\section*{Conventions and claim}

I put the centre of the effective core potential (ECP) at the origin and take two unnormalised s Gaussians,
\begin{equation}
g_a(\mathbf r)=e^{-a|\mathbf r-\mathbf A|^2},\qquad g_b(\mathbf r)=e^{-b|\mathbf r-\mathbf B|^2},
\end{equation}
with $a,b>0$ and distances $A,B>0$. I write $\mathbf r=r\mathbf n$ with $|\mathbf n|=1$, and $t=\hat{\mathbf A}\cdot\hat{\mathbf B}$ for the cosine of the angle between the two centres. The spherical harmonics $Y_{lm}$ are orthonormal on the unit sphere, and $P_l$ is the Legendre polynomial with $P_l(1)=1$. The projector $\hat P_l=\sum_m|Y_{lm}\rangle\langle Y_{lm}|$ acts on $\mathbf n$ at fixed $r$. The type-two integral is the matrix element of one channel of the semilocal operator $\sum_l U_l(r)\hat P_l$,
\begin{equation}
I_l=\langle g_a|U_l\hat P_l|g_b\rangle .
\end{equation}
I take $U_l$ real and independent of spin, with
\begin{equation}\label{eq:cond}
\int_0^\infty r^2|U_l(r)|\,e^{-cr^2}\,dr<\infty\quad\text{for every }c>0 .
\end{equation}
My abbreviations are $k_1=2aA$, $k_2=2bB$, $E=e^{-aA^2-bB^2}$ and $\nu=l+\tfrac32$.

I define the modified spherical Bessel function by
\begin{equation}\label{eq:def}
i_l(x)=\frac12\int_{-1}^1e^{x\mu}P_l(\mu)\,d\mu
=\frac{x^l}{2^{l+1}\,l!}\int_{-1}^1e^{x\mu}(1-\mu^2)^l\,d\mu ,
\end{equation}
where the second form follows from Rodrigues' formula and $l$ integrations by parts. Expanding the exponential and doing the beta integrals gives
\begin{equation}\label{eq:series}
i_l(x)=\frac{\sqrt\pi}{2}\Big(\frac x2\Big)^l\sum_{n=0}^\infty\frac{(x^2/4)^n}{n!\,\Gamma(n+\nu)} .
\end{equation}
The leading term is $x^l/(2l+1)!!$, and for $x>0$ the second form of \eqref{eq:def} gives $0<i_l(x)\le e^x x^l/(2l+1)!!$.

I want to prove three statements. The first is the reduction to one radial integral,
\begin{equation}\label{eq:general}
I_l=4\pi(2l+1)P_l(t)\,E\int_0^\infty r^2U_l(r)\,e^{-(a+b)r^2}\,i_l(k_1r)\,i_l(k_2r)\,dr ,
\end{equation}
which converges by \eqref{eq:cond} and the bound on $i_l$. The second is that, for $p>0$,
\begin{equation}\label{eq:radial}
J_l\equiv\int_0^\infty r^2e^{-pr^2}i_l(k_1r)\,i_l(k_2r)\,dr
=\frac{\sqrt\pi}{4p^{3/2}}\,e^{(k_1^2+k_2^2)/4p}\;i_l\Big(\frac{k_1k_2}{2p}\Big).
\end{equation}
The third is that, for $U_l=d\,e^{-\zeta r^2}$ with $\zeta\ge0$ and $p=a+b+\zeta$,
\begin{equation}\label{eq:closed}
I_l=W\,(2l+1)P_l(t)\,i_l(z),
\end{equation}
where
\begin{equation}\label{eq:Wz}
z=\frac{2abAB}{p},\qquad
W=d\Big(\frac\pi p\Big)^{3/2}E\,\exp\Big(\frac{a^2A^2+b^2B^2}{p}\Big).
\end{equation}

\section*{Route 1: partial waves and a double series}

Here I project each Gaussian first and integrate over $r$ last. By \eqref{eq:def}, the Legendre series of the exponential is
\begin{equation}\label{eq:expand}
e^{x\mu}=\sum_{\lambda=0}^\infty(2\lambda+1)\,i_\lambda(x)P_\lambda(\mu).
\end{equation}
It converges uniformly on $-1\le\mu\le1$, by the bound on $i_\lambda$ and $|P_\lambda|\le1$. I insert it in $g_b=e^{-b(r^2+B^2)}e^{k_2r\,\mathbf n\cdot\hat{\mathbf B}}$ and use the addition theorem for unit vectors $\mathbf n$ and $\mathbf n'$,
\begin{equation}\label{eq:add}
\sum_mY_{\lambda m}(\mathbf n)Y^*_{\lambda m}(\mathbf n')=\frac{2\lambda+1}{4\pi}P_\lambda(\mathbf n\cdot\mathbf n').
\end{equation}
Integrating term by term over the sphere, orthonormality leaves
\begin{equation}
\int Y^*_{lm}(\mathbf n)\,g_b(r\mathbf n)\,d\Omega=4\pi\,e^{-b(r^2+B^2)}\,i_l(k_2r)\,Y^*_{lm}(\hat{\mathbf B}).
\end{equation}
The bra supplies the complex conjugate of the same expression with $a$, $k_1$ and $\mathbf A$. Hence
\begin{equation}
I_l=(4\pi)^2E\sum_mY_{lm}(\hat{\mathbf A})Y^*_{lm}(\hat{\mathbf B})
\int_0^\infty r^2U_l\,e^{-(a+b)r^2}i_l(k_1r)\,i_l(k_2r)\,dr .
\end{equation}
A second use of \eqref{eq:add} turns the sum over $m$ into $(2l+1)P_l(t)/4\pi$, which proves \eqref{eq:general}.

For $J_l$ I insert \eqref{eq:series} twice, with summation indices $m$ and $n$. All terms are positive, so monotone convergence lets me integrate them one at a time, using
\begin{equation}
\int_0^\infty r^{2+2l+2m+2n}e^{-pr^2}dr=\frac{\Gamma(m+n+\nu)}{2p^{\,m+n+\nu}} .
\end{equation}
With $u=k_1^2/4p$ and $v=k_2^2/4p$ the result is
\begin{equation}\label{eq:double}
J_l=\frac{\pi\,(uv)^{l/2}}{8p^{3/2}}\sum_{m,n\ge0}\frac{\Gamma(m+n+\nu)\,u^mv^n}{m!\,n!\,\Gamma(m+\nu)\Gamma(n+\nu)} .
\end{equation}
To separate the indices I use the Chu--Vandermonde identity,
\begin{equation}
\binom{m+n+\nu-1}{n}=\sum_{j=0}^{\min(m,n)}\binom mj\binom{n+\nu-1}{n-j}.
\end{equation}
Written with gamma functions and divided by $m!\,\Gamma(n+\nu)$, it reads
\begin{equation}\label{eq:vander}
\frac{\Gamma(m+n+\nu)}{m!\,n!\,\Gamma(m+\nu)\Gamma(n+\nu)}
=\sum_{j=0}^{\min(m,n)}\frac{1}{j!\,(m-j)!\,(n-j)!\,\Gamma(j+\nu)} .
\end{equation}
At fixed $j$ the sums over $m-j$ and $n-j$ are exponential series, so
\begin{equation}
J_l=\frac{\pi}{8p^{3/2}}\,e^{u+v}\,(uv)^{l/2}\sum_{j=0}^\infty\frac{(uv)^j}{j!\,\Gamma(j+\nu)} .
\end{equation}
By \eqref{eq:series}, $(uv)^{l/2}$ times the last sum is $(2/\sqrt\pi)\,i_l(2\sqrt{uv})$, and $2\sqrt{uv}=k_1k_2/2p$. This proves \eqref{eq:radial}. For the Gaussian potential, \eqref{eq:general} is $4\pi(2l+1)P_l(t)\,E\,d\,J_l$. Since $u+v=(a^2A^2+b^2B^2)/p$ and $k_1k_2/2p=z$, I obtain \eqref{eq:closed}.

\section*{Route 2: rotational symmetry and differential equations}

Here I integrate over the electron first, without a projector, and extract the channel afterwards. I fix $l$, write $U=U_l$, and define
\begin{equation}
V=\langle g_a|U|g_b\rangle,\qquad V_\lambda=\langle g_a|U\hat P_\lambda|g_b\rangle ,
\end{equation}
so that $I_l=V_l$. Both $U$ and $\hat P_\lambda$ commute with rotations. A joint rotation of $\mathbf A$ and $\mathbf B$ therefore changes neither quantity, and at fixed $A$ and $B$ both are functions of $t$.

Let $\Lambda_{\mathbf n}$ and $\Lambda_{\mathbf B}$ be minus the angular Laplacians in the directions $\mathbf n$ and $\hat{\mathbf B}$. The function $g_b$ depends on these directions through $\mu=\mathbf n\cdot\hat{\mathbf B}$, and on a function of $\mu$ each operator acts as $-\partial_\mu(1-\mu^2)\partial_\mu$. Thus $\Lambda_{\mathbf B}g_b=\Lambda_{\mathbf n}g_b$. Condition \eqref{eq:cond} permits differentiation under the integral, and $\hat P_\lambda\Lambda_{\mathbf n}=\lambda(\lambda+1)\hat P_\lambda$, so
\begin{equation}
-\frac{d}{dt}\Big[(1-t^2)\frac{dV_\lambda}{dt}\Big]=\lambda(\lambda+1)V_\lambda .
\end{equation}
This is Legendre's equation. As $V_\lambda$ is bounded at $t=\pm1$, it is a multiple of $P_\lambda(t)$.

Completeness of the spherical harmonics gives $V=\sum_\lambda V_\lambda$. The Cauchy--Schwarz inequality bounds every partial sum by $\big(\int|U|g_a^2\,d^3r\int|U|g_b^2\,d^3r\big)^{1/2}$, which is independent of $t$. I may therefore integrate the sum against $P_l$ term by term, and orthogonality gives
\begin{equation}\label{eq:project}
I_l=(2l+1)P_l(t)\,\frac12\int_{-1}^1V(t')P_l(t')\,dt' .
\end{equation}

To find $V$, I combine the two Gaussians:
\begin{equation}\label{eq:product}
g_ag_b=E\,e^{-(a+b)r^2+\mathbf K\cdot\mathbf r},\qquad
\mathbf K=2a\mathbf A+2b\mathbf B,\qquad K^2=k_1^2+k_2^2+2k_1k_2t .
\end{equation}
With the polar axis along $\mathbf K$ the angular integral is $4\pi\sinh(Kr)/Kr$, so
\begin{equation}\label{eq:V}
V(t)=4\pi E\int_0^\infty r^2U\,e^{-(a+b)r^2}F(k_1r,k_2r,t)\,dr ,
\end{equation}
where $F(x,y,t)=\sinh s/s$ and $s^2=x^2+y^2+2xyt$. Because $0<F\le e^{x+y}$, I can exchange the integrals over $r$ and $t'$ in \eqref{eq:project}. What I need is then
\begin{equation}
c_l(x,y)=\frac12\int_{-1}^1F(x,y,t)P_l(t)\,dt .
\end{equation}

I regard $s$ as $|\mathbf x+\mathbf y|$, for vectors of lengths $x$ and $y$ whose angle has cosine $t$. From $s^{-1}\partial_s^2(sF)=F$ it follows that $\nabla_{\mathbf x}^2F=F$. In polar coordinates about $\mathbf y$ this is
\begin{equation}
\partial_x^2F+\frac2x\,\partial_xF+\frac1{x^2}\,\partial_t\big[(1-t^2)\,\partial_tF\big]=F .
\end{equation}
I multiply by $P_l(t)/2$ and integrate the third term by parts twice. The factor $1-t^2$ removes the boundary terms, leaving
\begin{equation}\label{eq:ode}
\partial_x^2c_l+\frac2x\,\partial_xc_l-\frac{l(l+1)}{x^2}\,c_l=c_l .
\end{equation}
The series \eqref{eq:series} solves this equation, since its successive coefficients have the ratio $1/[4n(n+\nu-1)]$ that \eqref{eq:ode} requires. The second solution behaves as $x^{-l-1}$ at the origin, where $c_l$ is bounded. Hence $c_l$ is $i_l(x)$ times a function of $y$, and the symmetry of $F$ in $x$ and $y$ forces $c_l=C_l\,i_l(x)\,i_l(y)$.

I fix $C_l$ from the lowest term of $F=\sum_ns^{2n}/(2n+1)!$. Terms with $n<l$ have degree below $l$ in $t$ and are orthogonal to $P_l$. The term $n=l$ contributes through $(2xyt)^l$, and $\frac12\int_{-1}^1t^lP_l\,dt=l!/(2l+1)!!$. The part of $c_l$ of lowest total degree is therefore
\begin{equation}
\frac{(2xy)^l}{(2l+1)!}\,\frac{l!}{(2l+1)!!}=\frac{x^l}{(2l+1)!!}\,\frac{y^l}{(2l+1)!!},
\end{equation}
so $C_l=1$. Putting \eqref{eq:V} into \eqref{eq:project} now proves \eqref{eq:general}.

For $U=d\,e^{-\zeta r^2}$ I return to \eqref{eq:product} and complete the square in each Cartesian coordinate:
\begin{equation}\label{eq:Vgauss}
V(t)=d\,E\Big(\frac\pi p\Big)^{3/2}e^{K^2/4p}=W\,e^{zt}.
\end{equation}
The integral in \eqref{eq:project} is then the definition \eqref{eq:def} of $i_l(z)$, which proves \eqref{eq:closed} without a radial integration. Equating \eqref{eq:closed} with \eqref{eq:general} at $t=1$ gives \eqref{eq:radial}. Any positive $p$, $k_1$ and $k_2$ can be reached by taking $a=b=\zeta=p/3$ and choosing $A$ and $B$.

\section*{Two hydrogen functions around tin in SnH$_4$}

I place the Sn centre at the origin and four H centres at the corners of a regular tetrahedron. The four unit vectors sum to zero, so $1+3t=0$ and $t=-1/3$ for every pair. My assumed model parameters are $A=B=$ 1.7~\AA, $a=b=$ 1.0~\AA$^{-2}$, $\zeta=$ 2.0~\AA$^{-2}$ and $d=$ 100~eV, with the same potential in every channel. The numbers below belong to this model. They include the factor $(2a/\pi)^{3/2}$ that normalises the pair of Gaussians.

Equation \eqref{eq:Wz} gives $z=$ 1.445 and a normalised prefactor $W$ of 463.2~meV. I evaluate $I_l$ in meV by quadrature of \eqref{eq:general}, by quadrature of \eqref{eq:project} with \eqref{eq:Vgauss}, and from \eqref{eq:closed}:
\begin{center}
\begin{tabular}{ccrrr}
$l$ & $P_l(-1/3)$ & radial integral & projection of $V$ & closed form\\
\hline
0 & $1$ & 642.12 & 642.12 & 642.12\\
1 & $-1/3$ & -273.32 & -273.32 & -273.32\\
2 & $-1/3$ & -124.46 & -124.46 & -124.46\\
3 & $11/27$ & 42.58 & 42.58 & 42.58
\end{tabular}
\end{center}
Since $i_l(z)>0$, each element has the sign of $d\,P_l(t)$, so the p and d elements are negative although the potential is repulsive. With a common potential the sum over all channels is $We^{-z/3}$, or 286.16~meV; the four listed channels give 286.92~meV.

The matrix element $I_l$ of \eqref{eq:closed} is plotted against $t$ for $l=0$ to $3$, with the distances and the potential held fixed, so that $z=$ 1.445 and $W=$ 463.2~meV throughout. Each channel follows its Legendre polynomial, and the p and d curves are both below zero at the marked tetrahedral value $t=-1/3$. The sum of the four channels nevertheless stays positive and lies close to the sum over all channels, $We^{zt}$, at every angle.

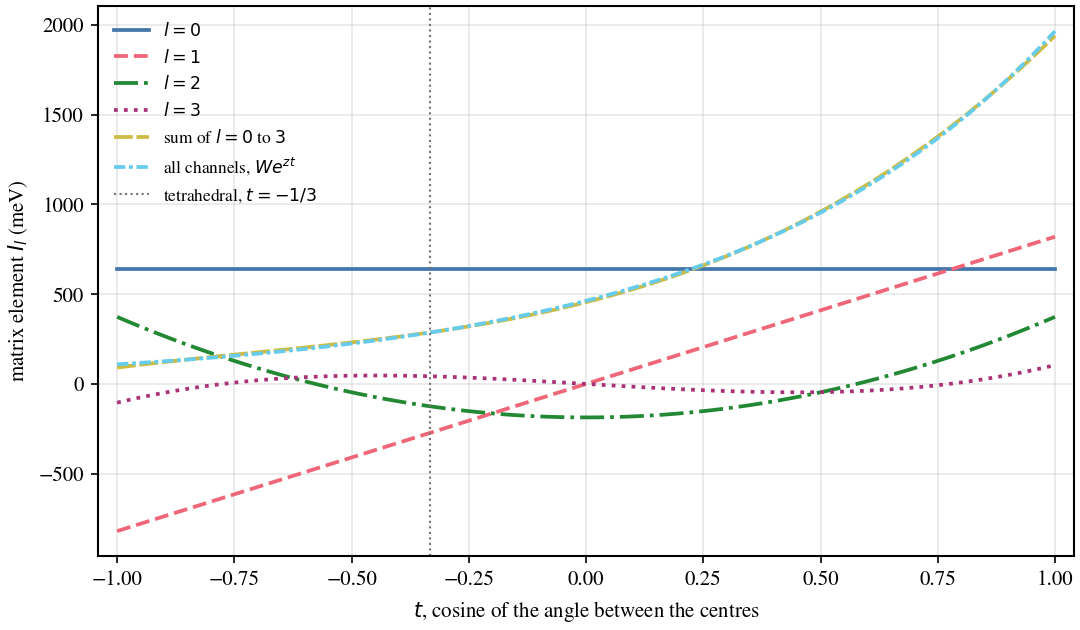

By \eqref{eq:general}, the matrix of channel $l$ among the four equal H functions has a common diagonal element $D_l$, the value at $t=1$, and off-diagonal elements $D_lP_l(-1/3)$. The totally symmetric combination has the eigenvalue $D_l[1+3P_l(-1/3)]$, which vanishes for $l=1$ and $l=2$. The three independent combinations whose coefficients sum to zero have $D_l[1-P_l(-1/3)]$, which vanishes for $l=0$. These zeros hold for any $U_l$ that obeys \eqref{eq:cond}.

\section*{What each route assumes}

Both routes assume s Gaussians with positive exponents, a projector about the ECP centre, and a radial potential that obeys \eqref{eq:cond}. That condition admits $U_l\propto r^{n-2}e^{-\zeta r^2}$ for integers $n\ge0$ and $\zeta\ge0$, so \eqref{eq:general} covers all such terms. The closed form \eqref{eq:closed} is the case $n=2$, and it extends to finite sums of such terms by linearity. The tools the routes share are the definition and series of $i_l$ and the orthogonality of the Legendre polynomials.

Route 1 assumes that each Gaussian factorises into a radial function and the exponential expanded in \eqref{eq:expand}. It uses the addition theorem, with uniform convergence to justify the angular integration. Its radial step needs $p>0$ and the weight $r^2e^{-pr^2}$, whose moments contain the same $\nu$ as the Bessel series and so match \eqref{eq:vander}. Positivity of the terms justifies the rearrangement of \eqref{eq:double}.

Route 2 assumes that each function is spherically symmetric about its own centre and that $U$ commutes with rotations. These premises make $V_\lambda$ a function of $t$ and let me move the angular Laplacian from the electron to $\mathbf B$. It uses completeness of the spherical harmonics, and it selects solutions of the two differential equations by boundedness at $t=\pm1$ and at $x=0$. Using the same $U_l$ in every $V_\lambda$ is an auxiliary construction and puts no condition on the other channels of the ECP. Its closed form rests on the product of $g_a$, $g_b$ and $U$ being a single Gaussian, and the Bessel integral \eqref{eq:radial} comes out as a consequence.